The depletion approximation counts the uncovered donors under a metal contact on n-type silicon as $N_0=A\sqrt{2\kappa\varepsilon_0N\phi/e^2}$, with contact area $A$, relative permittivity $\kappa$, donor density $N$ and band bending $\phi$ (an energy). It treats the edge of the electron gas as sharp. The curves show by how much $N_0$ exceeds the count from a one-dimensional model at 300 K with a soft edge, in which the electrons follow the bent band locally with Fermi–Dirac statistics.

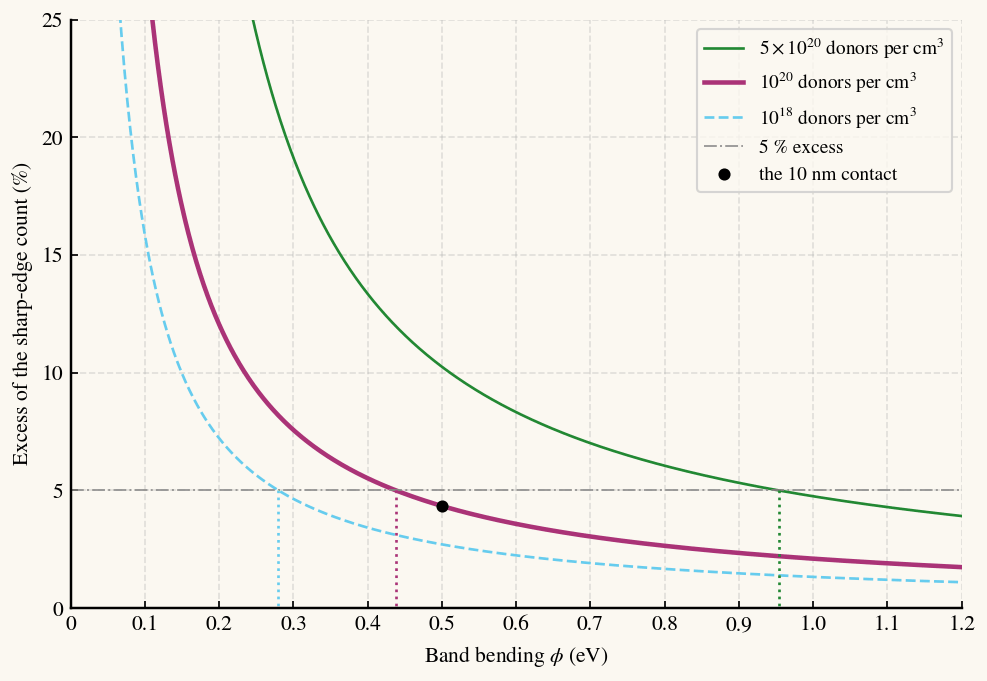

Follow the 10 % gridline and the 5 % line to each curve and drop to the lower axis. The eye manages about ±0.01 eV.

| Donors per cm³ | $\phi$ at 10 % (eV) | $\phi$ at 5 % (eV) | Ratio |
|---|---:|---:|---:|
| $10^{18}$ | 0.15 | 0.28 | 1.9 |
| $10^{20}$ | 0.23 | 0.44 | 1.9 |
| $5\times10^{20}$ | 0.51 | 0.95 | 1.9 |

The soft-edge count is $N_0\sqrt{1-\delta/\phi}$. Once the bending keeps nearly all electrons away from the metal, the energy $\delta$ is constant for each doping: two thirds of the mean kinetic energy of a bulk electron. The excess then depends on $\phi/\delta$ alone, so the three curves are one curve stretched along the horizontal axis in proportion to $\delta$. Going from 10 % to 5 % must therefore multiply $\phi$ by the same factor at every doping, $(1-1/1.10^2)/(1-1/1.05^2)=1.87$, and the last column agrees within reading error.

An excess of 5 % means $\delta/\phi=1-1/1.05^2=0.093$. The third column therefore gives $\delta\approx0.026$, 0.041 and 0.088 eV, from top to bottom.

The first of these is $kT$, the value for a dilute classical gas. The dashed curve has thus practically reached a floor: lighter doping would hardly move it further left. The steps between the rows say the same. A hundredfold increase in doping raises the 5 % threshold by a factor of only 1.6, while the next fivefold increase more than doubles it, because the electron gas is becoming degenerate and its kinetic energy now grows with density.

The working range for 5 % accuracy is therefore

$$\phi\gtrsim11\,\delta,$$

or at 300 K:

- **up to about $10^{18}$ cm⁻³:** above 0.28 eV
- **at $10^{20}$ cm⁻³:** above 0.44 eV
- **at $5\times10^{20}$ cm⁻³:** above 0.95 eV

The black point, a 10 nm × 10 nm contact, lies just inside its range. Its sharp-edge count is about 26; take the excess from the point's height, and it amounts to roughly one donor.

Below the threshold, replacing $\phi$ by $\phi-\delta$ in the square root repairs most of the error while $\phi$ is still several times $\delta$. The 5 % covers the sharp edge alone: both counts assume smeared-out, fully ionized donors and leave out sideways spreading of the field.